# The single special direction for cubic symmetry

## Statement

**Conventions.** The Cartesian axes lie along the fourfold axes of the cube. A direction is a unit vector $\mathbf n=(x,y,z)$, and the mean of a function over directions is

$$\langle F\rangle=\frac1{4\pi}\oint F(\mathbf n)\,d\Omega .$$

The full cubic group $O_h$ consists of the 48 operations $\sigma$ that permute $x,y,z$ and change their signs independently. A function is *invariant* if $F(\sigma\mathbf n)=F(\mathbf n)$ for all of them. Every direction is carried by some $\sigma$ into the wedge $x\ge y\ge z\ge0$.

A polynomial on the sphere is the restriction of a polynomial in $x,y,z$. A spherical harmonic of degree $l$ is the restriction of a homogeneous polynomial of degree $l$ that obeys Laplace's equation, and a *cubic harmonic* here means an invariant spherical harmonic. With

$$S=x^4+y^4+z^4,\qquad q=x^2y^2z^2,$$

define the following functions, which are not normalised to unit mean square:

$$K_4=S-\frac35,\qquad K_6=q+\frac1{22}K_4-\frac1{105},$$

$$K_8=K_4^2-\frac{16}5K_6-\frac{72}{715}K_4-\frac{16}{525}. \tag{1}$$

**Theorem.**

**(a) Harmonics.** Up to constant factors, the cubic harmonics of degree $l\le9$ are $1$, $K_4$, $K_6$ and $K_8$.

**(b) Special direction.** In the wedge, $K_4$ and $K_6$ have one common zero $\mathbf n_*$. It is fixed by

$$x^4+y^4+z^4=\frac35,\qquad x^2y^2z^2=\frac1{105}. \tag{2}$$

Its squared direction cosines are the three roots of

$$C(t)=105t^3-105t^2+21t-1=0, \tag{3}$$

and $\mathbf n_*$ = (0.86625, 0.42252, 0.26664).

**(c) Rule.** For every invariant polynomial $F$ of degree at most 7,

$$\langle F\rangle=F(\mathbf n_*). \tag{4}$$

For any polynomial of degree at most 7, invariant or not, the mean over the sphere equals the equally weighted mean over the 48 images of $\mathbf n_*$.

**(d) Optimality.** No other direction in the wedge, with any weight, reproduces the means of all invariant polynomials of degree at most 7. No single direction reproduces them through degree 8.

**(e) Remainder.** Let $F$ be continuous and invariant. If some polynomial of degree at most 7 differs from $F$ by at most $\delta$ everywhere on the sphere, then

$$\left|F(\mathbf n_*)-\langle F\rangle\right|\le2\delta . \tag{5}$$

If the expansion of $F$ in spherical harmonics converges uniformly, with part $F_l$ of degree $l$, then $F_8=A_8K_8$ for some constant $A_8$, and

$$F(\mathbf n_*)-\langle F\rangle=-\frac{16}{525}A_8+\sum_{l=10,12,\dots}F_l(\mathbf n_*). \tag{6}$$

**(f) Zone integrals.** Let a cubic lattice have primitive cell volume $V_c$, and let $k_Z(\mathbf n)$ be the distance from the zone centre $\Gamma$ to the boundary of the first Brillouin zone along $\mathbf n$. For a bounded, integrable, invariant function $f(\mathbf k)$,

$$\frac{V_c}{(2\pi)^3}\int_{\rm BZ}f\,d^3k=\frac{V_c}{2\pi^2}\langle F\rangle,\qquad F(\mathbf n)=\int_0^{k_Z(\mathbf n)}f(k\mathbf n)\,k^2\,dk. \tag{7}$$

The ray integral $F$ is invariant. Replacing $\langle F\rangle$ by $F(\mathbf n_*)$ reduces the zone integral to one radial integral, and parts (c) and (e) apply whenever $F$ meets their premises.

## Proof

The proof uses the fundamental theorem on symmetric polynomials, Euler's theorem on homogeneous functions, and the orthogonality of spherical harmonics of different degree.

### 1. The invariant polynomials

Take a polynomial of degree at most $L$ whose restriction to the sphere is invariant. Averaging it over the 48 operations leaves the restriction unchanged and does not raise the degree, so the polynomial itself may be taken to be invariant.

Invariance under each sign change removes every monomial that contains an odd power. What remains is a polynomial in $x^2,y^2,z^2$, and invariance under permutations makes it symmetric in these three variables. By the fundamental theorem it is a polynomial in

$$e_1=x^2+y^2+z^2,\qquad e_2=x^2y^2+y^2z^2+z^2x^2,\qquad e_3=q,$$

with terms whose degree in $x,y,z$ does not exceed $L$. Squaring $e_1$ gives $e_1^2=S+2e_2$. On the sphere, therefore,

$$e_1=1,\qquad e_2=\frac{1-S}2. \tag{8}$$

The invariant polynomials of degree at most $L$ on the sphere are thus spanned by the products $S^iq^j$ with $4i+6j\le L$. For $L=7$ these are $1$, $S$ and $q$. For $L=9$ the single product $S^2$ is added.

### 2. Means of monomials

Let $\nu_1,\nu_2,\nu_3$ be non-negative integers with sum $\nu$, and adopt $(-1)!!=1$. Integrate $x^{2\nu_1}y^{2\nu_2}z^{2\nu_3}e^{-r^2}$ over all space, where $r^2=x^2+y^2+z^2$. In Cartesian coordinates the integral factorises into three Gaussian moments,

$$\prod_{i=1}^3\frac{\sqrt\pi\,(2\nu_i-1)!!}{2^{\nu_i}} .$$

In spherical coordinates it is $4\pi$ times the mean of the monomial over directions, times the radial integral

$$\int_0^\infty r^{2\nu+2}e^{-r^2}dr=\frac{\sqrt\pi\,(2\nu+1)!!}{2^{\nu+2}} .$$

Equating the two forms cancels the powers of $\pi$ and of 2:

$$\left\langle x^{2\nu_1}y^{2\nu_2}z^{2\nu_3}\right\rangle=\frac{(2\nu_1-1)!!\,(2\nu_2-1)!!\,(2\nu_3-1)!!}{(2\nu+1)!!}. \tag{9}$$

In particular $\langle x^4\rangle=1/5$, $\langle x^8\rangle=1/9$ and $\langle x^4y^4\rangle=\langle x^2y^2z^2\rangle=1/105$. The sum $S$ contains three terms of the first kind, and $S^2$ contains three of the second kind and six of the kind $x^4y^4$. Hence

$$\langle S\rangle=\frac35,\qquad\langle q\rangle=\frac1{105},\qquad\langle S^2\rangle=\frac39+\frac6{105}=\frac{41}{105}, \tag{10}$$

and

$$\langle K_4^2\rangle=\frac{41}{105}-\frac9{25}=\frac{16}{525}. \tag{11}$$

### 3. The cubic harmonics

In this step $x,y,z$ range over all space. Let $H_l$ be a harmonic polynomial, homogeneous of degree $l$. The product rule, with $\nabla^2r^{2s}=2s(2s+1)r^{2s-2}$ and Euler's relation $\mathbf r\cdot\nabla H_l=lH_l$, gives

$$\nabla^2\left(r^{2s}H_l\right)=2s\,(2s+2l+1)\,r^{2s-2}H_l. \tag{12}$$

This identity allows the Laplacian of an invariant polynomial to be cancelled term by term.

*Degree 4.* Since $\nabla^2S=12r^2$ and $\nabla^2r^4=20r^2$, the polynomial

$$H_4=S-\frac35r^4$$

is harmonic.

*Degree 6.* Direct differentiation gives

$$\nabla^2q=2e_2=r^4-S=\frac25r^4-H_4 .$$

By (12), $\nabla^2(r^2H_4)=22H_4$ and $\nabla^2r^6=42r^4$. Both terms are therefore cancelled in

$$H_6=q+\frac1{22}r^2H_4-\frac1{105}r^6 .$$

*Degree 8.* Because $H_4$ is harmonic, $\nabla^2H_4^2=2|\nabla H_4|^2$. The first component of $\nabla H_4$ is $4x^3-\frac{12}5r^2x$, and the others follow by permutation, so

$$|\nabla H_4|^2=16\left(x^6+y^6+z^6\right)-\frac{96}5r^2S+\frac{144}{25}r^6 .$$

Insert the identity $x^6+y^6+z^6=3q+\frac32r^2S-\frac12r^6$, and express $S$ and $q$ through $H_4$ and $H_6$. The result is

$$\nabla^2H_4^2=96H_6+\frac{288}{55}r^2H_4+\frac{384}{175}r^6 .$$

By (12), $\nabla^2(r^2H_6)=30H_6$, $\nabla^2(r^4H_4)=52r^2H_4$ and $\nabla^2r^8=72r^6$. Dividing the three coefficients by 30, 52 and 72 gives the harmonic polynomial

$$H_8=H_4^2-\frac{16}5r^2H_6-\frac{72}{715}r^4H_4-\frac{16}{525}r^8 .$$

At $r=1$ the polynomials $H_4,H_6,H_8$ reduce to the functions (1). None of these vanishes identically, since at $(1,0,0)$ they equal $2/5$, $2/231$ and $4/65$. Equations (1) can be solved successively for $S$, $q$ and $S^2$, so by step 1 the functions $1,K_4,K_6,K_8$ span the invariant polynomials of degree at most 9.

A cubic harmonic of degree $l\le9$ lies in this span and is orthogonal to each of the four functions whose degree differs from $l$. It is therefore a multiple of the one with degree $l$, or zero if there is none. This proves (a).

### 4. The common zero

The condition $K_4=0$ means $S=3/5$. Once it holds, $K_6=0$ means $q=1/105$. These are the conditions (2). By (8) they are equivalent to

$$e_1=1,\qquad e_2=\frac15,\qquad e_3=\frac1{105}.$$

The numbers $x^2,y^2,z^2$ are the roots of

$$(t-x^2)(t-y^2)(t-z^2)=t^3-e_1t^2+e_2t-e_3=t^3-t^2+\frac t5-\frac1{105},$$

and multiplication by 105 gives (3).

A real direction requires three real, non-negative roots. The values

$$C(0)=-1,\qquad C\!\left(\tfrac1{10}\right)=\frac{31}{200},\qquad C\!\left(\tfrac12\right)=-\frac{29}8,\qquad C(1)=20$$

alternate in sign, so there are three distinct roots between 0 and 1. Label them $t_1>t_2>t_3$. Their sum is 1, which makes

$$\mathbf n_*=\left(\sqrt{t_1},\sqrt{t_2},\sqrt{t_3}\right)$$

a unit vector that satisfies (2). Any common zero has these same squared components in some order, and the inequalities of the wedge fix both the order and the signs. The zero is thus unique in the wedge. Its components are distinct and non-zero, so its 48 images are distinct.

To obtain the roots in closed form, put $t=\frac13+\tau$, which removes the quadratic term:

$$\tau^3-\frac2{15}\tau-\frac{16}{945}=0 .$$

With $\tau=\frac{2\sqrt{10}}{15}\cos\varphi$ and $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$, this becomes

$$\frac{4\sqrt{10}}{675}\cos3\varphi=\frac{16}{945},\qquad\text{that is,}\qquad\cos3\varphi=\frac{2\sqrt{10}}7 .$$

The roots in descending order are

$$t_j=\frac13+\frac{2\sqrt{10}}{15}\cos\frac{\theta-2\pi(j-1)}3,\qquad\theta=\arccos\frac{2\sqrt{10}}7,\qquad j=1,2,3. \tag{13}$$

Their values are 0.750384, 0.178522 and 0.071094, and their square roots are the components stated in (b).

### 5. The rule and its degree

By step 1, an invariant polynomial of degree at most 7 has the form $F=b_0+b_1S+b_2q$ on the sphere. Comparison of (2) with (10) shows that $S$ and $q$ take their mean values at $\mathbf n_*$. Therefore

$$F(\mathbf n_*)=b_0+\frac35b_1+\frac1{105}b_2=\langle F\rangle ,$$

which is (4).

For an arbitrary polynomial $P$ of degree at most 7, form

$$\bar P(\mathbf n)=\frac1{48}\sum_\sigma P(\sigma\mathbf n).$$

This is an invariant polynomial of degree at most 7. Orthogonal transformations preserve solid angle, so $\langle\bar P\rangle=\langle P\rangle$. Applying (4) to $\bar P$ gives

$$\langle P\rangle=\frac1{48}\sum_\sigma P(\sigma\mathbf n_*), \tag{14}$$

which completes (c).

Now suppose that a rule $\langle F\rangle=wF(\mathbf n_0)$ holds for all invariant polynomials of degree at most 7. The choice $F=1$ forces $w=1$. By (1) and (10), $K_4$ and $K_6$ have zero mean, so they must vanish at $\mathbf n_0$. By step 4, $\mathbf n_0$ is an image of $\mathbf n_*$.

A rule valid through degree 8 would in particular be valid through degree 7, and so would be this same rule. It assigns the value zero to $K_4^2$, an invariant polynomial of degree 8 whose mean is $16/525$ by (11). No single direction reaches degree 8, and (d) follows.

The rule is of Gauss type in the following sense. Its weight is positive, its node is the common zero of the orthogonal polynomials $K_4$ and $K_6$, and its three parameters (one weight and two angles) meet the three conditions set by $1$, $K_4$ and $K_6$.

The premise of invariance under the full group cannot be dropped from (4). The function $xyz$ is invariant under the tetrahedral subgroup $T_d$ and has zero mean, but it equals $1/\sqrt{105}$ at $\mathbf n_*$.

### 6. The remainder

Let $F$ be invariant, and let $P$ be a polynomial of degree at most 7 with $|F-P|\le\delta$. Invariance makes $F(\mathbf n_*)$ equal to the mean of $F$ over the 48 images. Subtracting (14) gives

$$F(\mathbf n_*)-\langle F\rangle=\frac1{48}\sum_\sigma(F-P)(\sigma\mathbf n_*)-\langle F-P\rangle .$$

Each of the two terms on the right is a mean of quantities bounded in modulus by $\delta$. This proves (5).

Orthogonal transformations map the spherical harmonics of each degree among themselves. The expansion of $F$ is unique, so each part $F_l$ of an invariant function is itself invariant. Inversion multiplies $F_l$ by $(-1)^l$, which removes all odd degrees. Part (a) then gives

$$F=\langle F\rangle+A_4K_4+A_6K_6+A_8K_8+\sum_{l=10,12,\dots}F_l . \tag{15}$$

At $\mathbf n_*$ the terms in $K_4$ and $K_6$ vanish, whatever their coefficients. Setting $K_4=K_6=0$ in (1) leaves $K_8(\mathbf n_*)=-16/525$. Evaluating (15) at $\mathbf n_*$ gives (6) and completes (e).

### 7. Radial integration of the zone

The first Brillouin zone is the set of points at least as close to $\Gamma$ as to any other reciprocal lattice point. It is an intersection of half-spaces and hence convex, so each ray from $\Gamma$ meets it in a single segment $0\le k\le k_Z(\mathbf n)$. Write $d^3k=k^2\,dk\,d\Omega$ and do the radial integral first. The angular integral is then $4\pi\langle F\rangle$, and $4\pi/(2\pi)^3=1/(2\pi^2)$ gives (7).

The reciprocal lattice of a cubic lattice is invariant under $O_h$, so $k_Z(\sigma\mathbf n)=k_Z(\mathbf n)$. Together with the invariance of $f$, this makes $F$ invariant and proves (f).

The single ray gives the zone integral without error if $f$ vanishes outside a sphere contained in the zone and is, on each concentric sphere, a polynomial of degree at most 7 in the direction. In that case (4) holds at every radius and can be integrated over $k$.

For a count of electrons, take a spin-degenerate band at zero temperature. Suppose that its Fermi surface is an invariant sheet which each ray crosses once, at $k_F(\mathbf n)$, with the occupied states inside. Then $f=2$ inside the sheet and $f=0$ outside, so $F=\frac23k_F^3$. The number of electrons per primitive cell is

$$\bar N=\langle N\rangle,\qquad N(\mathbf n)=\frac{V_c}{3\pi^2}\,k_F^3(\mathbf n), \tag{16}$$

and its single-ray estimate is $N(\mathbf n_*)$.

## Illustration: a KKR Fermi sheet in a model fcc metal

**Model.** In the Korringa–Kohn–Rostoker (KKR) method for non-overlapping spherical potentials, the Bloch states of energy $E$ are the zeros of $\det[\mathsf m(E)-\mathsf G(\mathbf k,E)]$. Here $\mathsf m$ is the inverse single-site scattering matrix and $\mathsf G$ is the matrix of structure constants. At the Fermi energy and along a fixed ray, the determinant is a function of the single variable $k$, and its zero is the radius $k_F$ needed in (16).

Take a metal with the fcc lattice of palladium, with cubic lattice constant $a$ and $V_c=a^3/4$. Assume one scattering channel per site. Assume also that the structure constant has a real value $g\ne0$ for the twelve nearest neighbours and vanishes beyond them, the on-site term being included in a real number $m$. The results below belong to this model and are not properties of palladium.

The neighbours lie at $\frac a2(\pm1,\pm1,0)$ and its permutations. Put $\mathbf u=\mathbf ka/2$ and $c_i=\cos u_i$. The four neighbours in each coordinate plane contribute $4c_ic_j$ to the sum of Bloch phases, so the secular equation is $m-4g\gamma=0$, or

$$\gamma(\mathbf u)\equiv c_1c_2+c_2c_3+c_3c_1=\lambda,\qquad\lambda=\frac m{4g}. \tag{17}$$

We assume $\lambda$ = 1 at the Fermi energy, with the states of $\gamma>\lambda$ occupied. In terms of the reduced Fermi radius $u_F=k_Fa/2$, the lattice constant drops out of (16):

$$N(\mathbf n)=\frac{2u_F^3(\mathbf n)}{3\pi^2}. \tag{18}$$

**The premises hold.** The function $\gamma$ is invariant. The zone is bounded by the planes that bisect the reciprocal lattice vectors of types $\frac{2\pi}a(2,0,0)$ and $\frac{2\pi}a(1,1,1)$, so it is the region

$$|u_i|\le\pi,\qquad|u_1|+|u_2|+|u_3|\le\frac{3\pi}2, \tag{19}$$

of volume $4\pi^3$. It contains the cube $|u_i|\le\pi/2$. Inside this cube all three cosines are positive, and $\gamma$ falls strictly along every ray from its value 3 at $\Gamma$. On a face of the cube one cosine vanishes, so $\gamma\le1$. For $1\le\lambda<3$ each ray therefore has one root in the closed cube.

At a point of the zone outside the cube, one component exceeds $\pi/2$ in modulus, say the first. Then $c_1<0$, and (19) gives $|u_2|+|u_3|<\pi$, which implies $c_2+c_3>0$. Hence $\gamma=c_1(c_2+c_3)+c_2c_3<1$, and there is no further root.

**Reference value.** The occupied volume can be found without rays. Since $\gamma=(c_1+c_2)(c_1+c_3)-c_1^2$, equation (17) gives the height of the sheet above the point $(u_1,u_2)$ as

$$U_3=\arccos\left(\frac{\lambda+c_1^2}{c_1+c_2}-c_1\right).$$

Setting $c_3=1$ gives the limit of $u_2$, and setting $c_2=c_3=1$ gives the limit of $u_1$:

$$U_2=\arccos\frac{\lambda-c_1}{1+c_1},\qquad U_1=\arccos\frac{\lambda-1}2 .$$

With eight octants, two spin states and the zone volume $4\pi^3$,

$$\bar N=\frac4{\pi^3}\int_0^{U_1}du_1\int_0^{U_2}U_3\,du_2 . \tag{20}$$

Numerical quadrature gives $\bar N$ = 0.28332 electrons per atom.

**Single rays.** Solving (17) along the special direction and along the three symmetry axes, and inserting each root in (18), gives the following estimates.

| Ray | $S$ | $q$ | $u_F$ | $N(\mathbf n)$ | $N/\bar N-1$ (%) |
|---|---|---|---|---|---|
| $[100]$ | 1 | 0 | 1.5708 | 0.26180 | -7.60 |
| $[110]$ | 1/2 | 0 | 1.6175 | 0.28583 | 0.89 |
| $[111]$ | 1/3 | 1/27 | 1.6547 | 0.30601 | 8.01 |
| $\mathbf n_*$ | 3/5 | 1/105 | 1.6113 | 0.28259 | -0.26 |

The special direction has the smallest error of the four, and it requires one root of the secular equation.

The single-ray estimate $N(\mathbf n)$ is compared with the full count $\bar N$ in the figure, for $\lambda$ = 1, as the azimuth $\phi=\arctan(y/x)$ varies on three circles of constant $z$. The estimate ranges from 0.2618 along $[100]$ to 0.3060 along $[111]$. On the circle through the special direction, $z=z_*$ = 0.2666, it crosses $\bar N$ close to the azimuth of $\mathbf n_*$, 26.0°, which is fixed by symmetry without reference to the band.

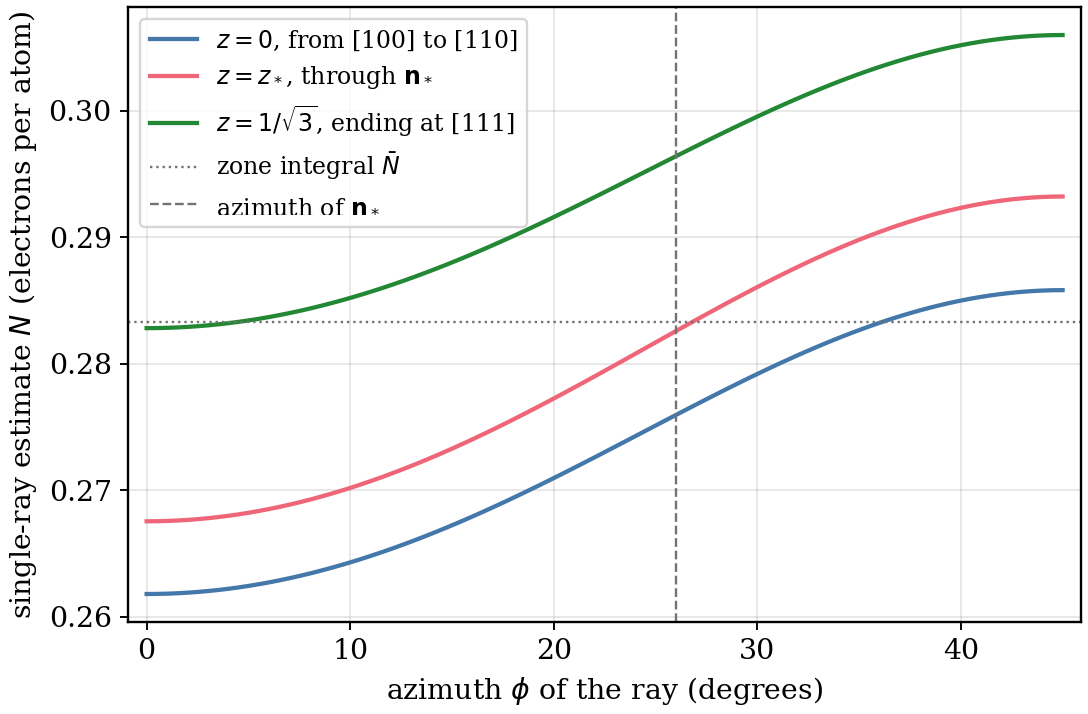

**The term of degree 8.** The same four rays give an estimate of the first term in (6). Form the combination

$$N_3=\frac27N_{[100]}+\frac{16}{35}N_{[110]}+\frac9{35}N_{[111]} .$$

By the table, these weights assign to $1$, $S$, $q$ and $S^2$ the values $1$, $3/5$, $1/105$ and $3/7$. By (1) they therefore assign zero to $K_4$ and $K_6$, and $4/105$ to $K_8$. If the expansion (15) of $N$ is truncated after $l=8$, then

$$N_3=\bar N+\frac4{105}A_8,\qquad N(\mathbf n_*)=\bar N-\frac{16}{525}A_8 .$$

Subtraction gives $A_8=\frac{175}{12}\left[N_3-N(\mathbf n_*)\right]$, so the estimated remainder is $-\frac49\left[N_3-N(\mathbf n_*)\right]$. With $N_3$ = 0.28415, this is -0.25 % of $\bar N$. It has the sign of the error found from (20), -0.26 %, and differs from that error by less than a third of its size.

**The filled band.** If the same band is filled, $f=2$ throughout the zone and the count is 2. The radius in (18) is then that of the zone boundary, which in the wedge is, by (19),

$$u_Z(\mathbf n)=\min\left(\frac\pi x,\ \frac{3\pi}{2(x+y+z)}\right).$$

The special ray leaves the zone through a face of type $(111)$, at $u_Z$ = 3.0297. It gives 1.8785 electrons per atom, an error of -6.08 %. Although $f$ is constant here, the ray integral depends on direction through its upper limit. The degree condition of the theorem must therefore be imposed on the ray integral $F$ of (7), with the zone boundary included.